# Coarser time steps at fixed overrelaxation

A free phonon of frequency $\omega=0.5\,t$, with $t$ the electron hopping energy and $\hbar=1$, is sampled as a closed path in imaginary time, cut into slices of length $\Delta\tau$. Each sweep updates all even slices, then all odd ones. The parameter $w$ sets how far a slice is moved towards its conditional mean ($w=1$) or beyond it ($w>1$), with noise added to preserve the equilibrium distribution. The curves give the calculated late-time decay time of the slowest mode.

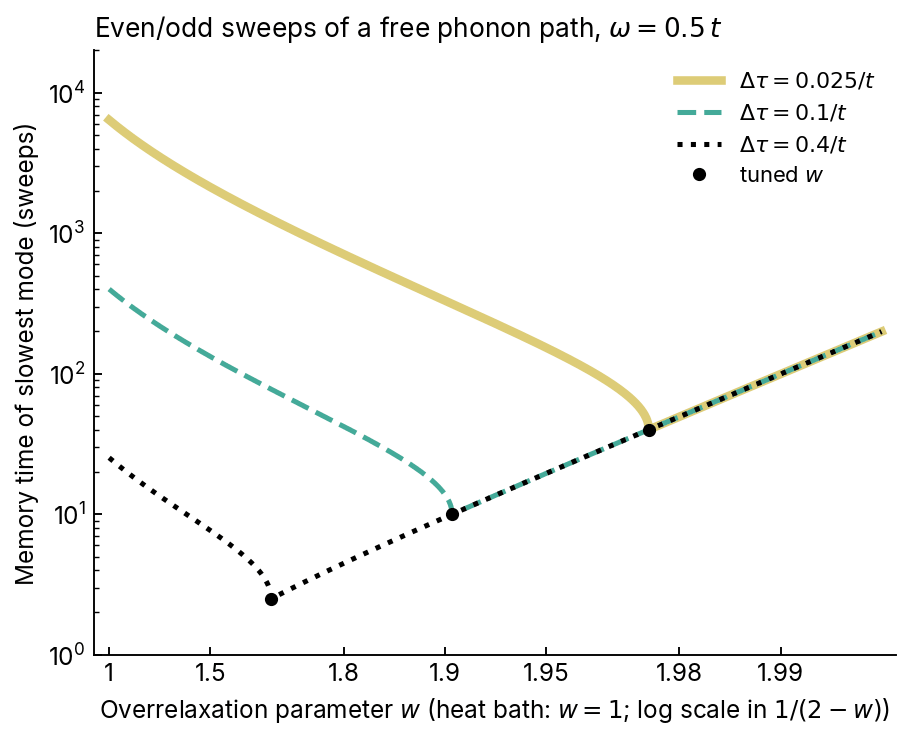

**Question.** A run at $\Delta\tau=0.025/t$ uses its tuned $w$, marked by the dot on the yellow curve. You switch to $\Delta\tau=0.4/t$ but leave $w$ unchanged. What happens to the memory time, counted in sweeps?

- **A.** It falls by a factor of about 250.
- **B.** It falls by a factor of about 16.
- **C.** It stays the same.
- **D.** It rises, because $w$ is now far above the optimum.

**Answer: C.**

Go to the yellow curve's dot and look for the dotted curve at the same $w$: it passes through the same point. A coarser path is commonly expected to forget faster, since its slices are tied together by weaker springs. Here that advantage is lost entirely.

The reason lies in how the even and odd slices exchange a displacement. For each wave number, one sweep has two decay factors whose product is $(w-1)^2$, whatever the time step. Beyond a curve's dot, the slowest mode's factors form a complex-conjugate pair, so each has magnitude $w-1$. The time step then affects only the phase of the oscillation, while $w$ alone sets the decay:

$$\tau_{\rm mem}=-\frac{1}{\ln(w-1)}\approx\frac{1}{2-w}\qquad (w\to2).$$

Test this at $w=1.99$: the formula gives about 100 sweeps, where all three curves run together.

**Why the others fail**

- **A** is the gain at $w=1$. It is the vertical distance between the yellow and dotted curves at the left edge, where the decay factors are real and the time step does matter.
- **B** compares the lowest dot with the highest. To collect that gain you must also retune, lowering $w$ to about 1.67.
- **D** is right that $w$ is too large for the new path, but this costs only the improvement that retuning would have brought. The dotted curve does rise to the right of its own minimum, yet at this $w$ it has only climbed to the old memory time.

The coarser run is still cheaper per sweep: at fixed temperature it has 16 times fewer slices to update. The number of sweeps improves only when $w$ comes down too.